# Choosing orbital couplings for an unsplit spin triplet

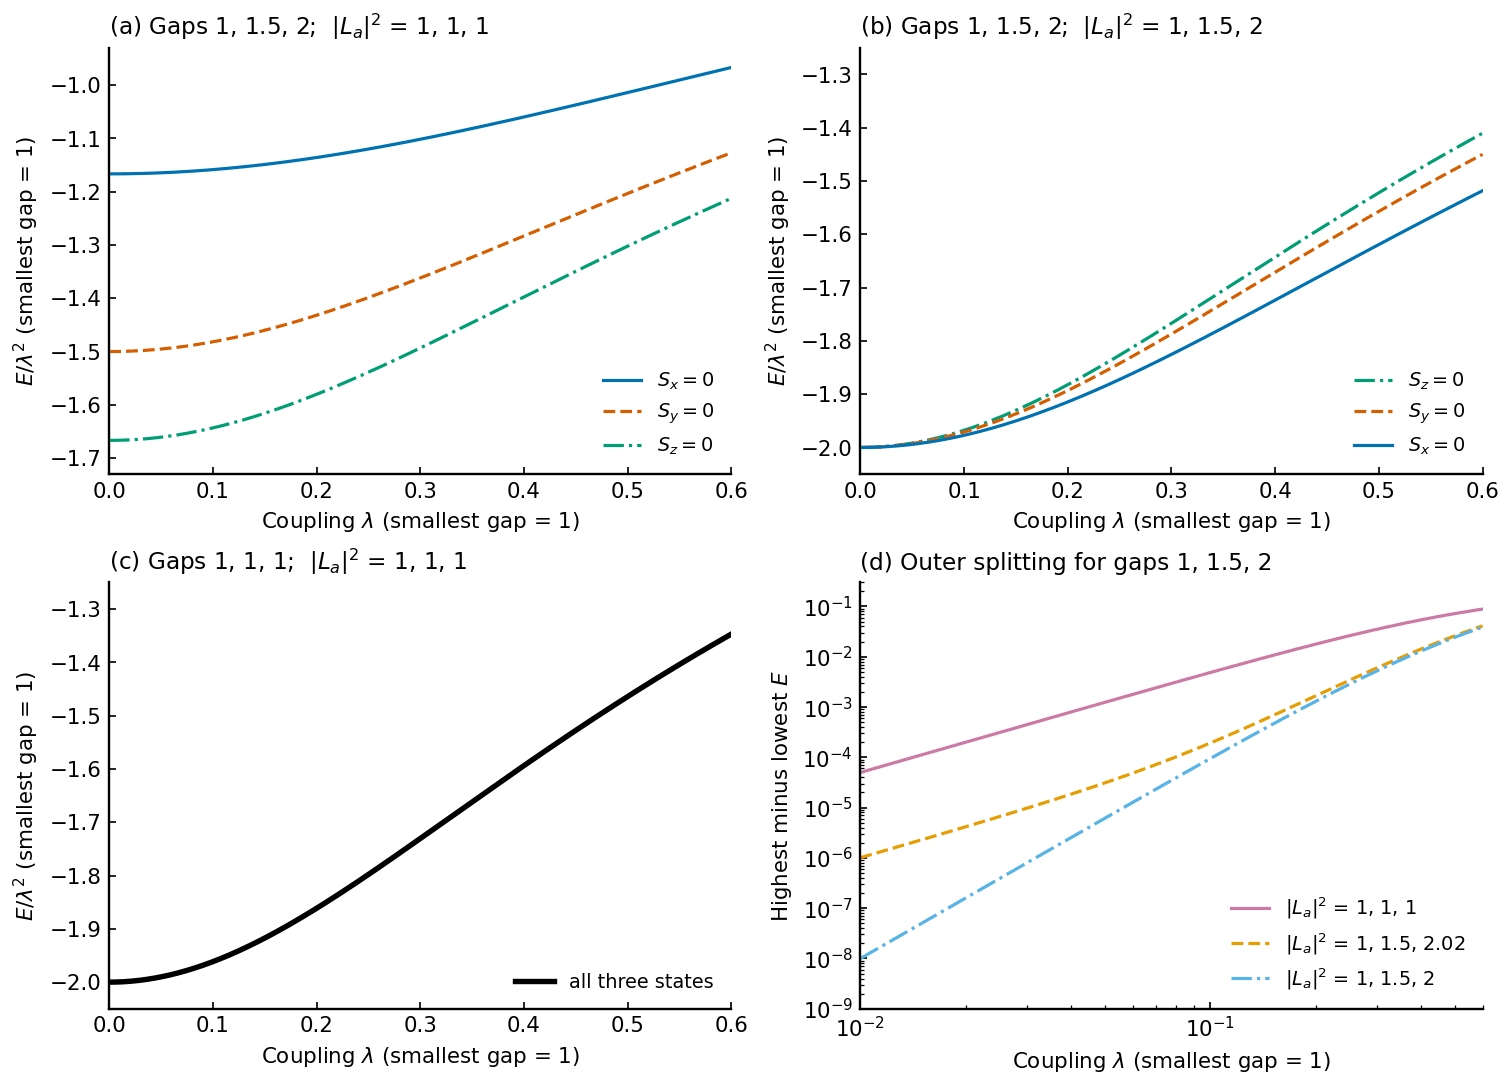

**The need.** A model ion has spin $S=1$ and a single orbital ground state. Its three excited orbital states, labelled $x,y,z$, lie at gaps $\Delta_a=1,\ 1.5,\ 2$. The spin-orbit coupling is $\lambda=0.04$, and all energies are in units of the smallest gap. Without a magnetic field, the three spin levels must lie within $10^{-5}$ of each other. The gaps and $\lambda$ are fixed; choose the squared orbital matrix elements $|L_a|^2$ that link the ground state to the excited ones.

**What splits the levels.** Each excited state that a spin level can reach pushes that level down by about $\lambda^2|L_a|^2/\Delta_a$. The level with $S_x=0$ cannot reach state $x$, and likewise for $y$ and $z$. Each level therefore receives two pushes out of three.

At the left edge of panel (a), the matrix elements are equal, so the pushes are $1,\ 1/1.5,\ 1/2$. The blue level misses the strongest push and lies highest. To remove this splitting, make the pushes equal: $|L_a|^2$ must grow in proportion to $\Delta_a$. Panel (b) does this, and its curves start from one point. The coupling still lowers the levels, but by the same amount.

**Check the setting.** In panel (d), find $\lambda=0.04$, the third small tick after $10^{-2}$, and go up to the $10^{-5}$ line. Only one curve passes below it there.

**Choice: $|L_a|^2=1,\ 1.5,\ 2$.** The splitting is about $2.6\times10^{-6}$, a margin of nearly 4.

**Why a remainder survives.** The levels have themselves moved down by about $2\lambda^2$, which widens every gap to roughly $\Delta_a+2\lambda^2$. This weakens the push from the nearest state most. Blue never used that state, so it loses least: compare its place in (b) with its place in (a). The correction is a fraction of order $\lambda^2$ of a push that is already of order $\lambda^2$, so the splitting grows as $\lambda^4$. That is the four-decades-per-decade climb of the light blue curve at small $\lambda$. With equal gaps as well, panel (c), even this remainder vanishes.

**How exact must the matching be?** Suppose $|L_z|^2$ comes out too large by $\delta$. Its push grows by $\lambda^2\delta/2=0.0008\,\delta$, which adds to the outer splitting. The unused allowance is

$$10^{-5}-0.26\times10^{-5}=0.74\times10^{-5},$$

so $\delta$ may reach about $0.009$, or just under 0.5% of the chosen value. The dashed curve in (d) has an excess of 1%; its height at your tick shows what that costs.

The factor of 4 is thus a margin for perfect matching. In this design, the matching needs tighter control than the coupling: with exact matching, $\lambda$ could rise by 40% to about $0.056$ before the light blue curve meets the limit.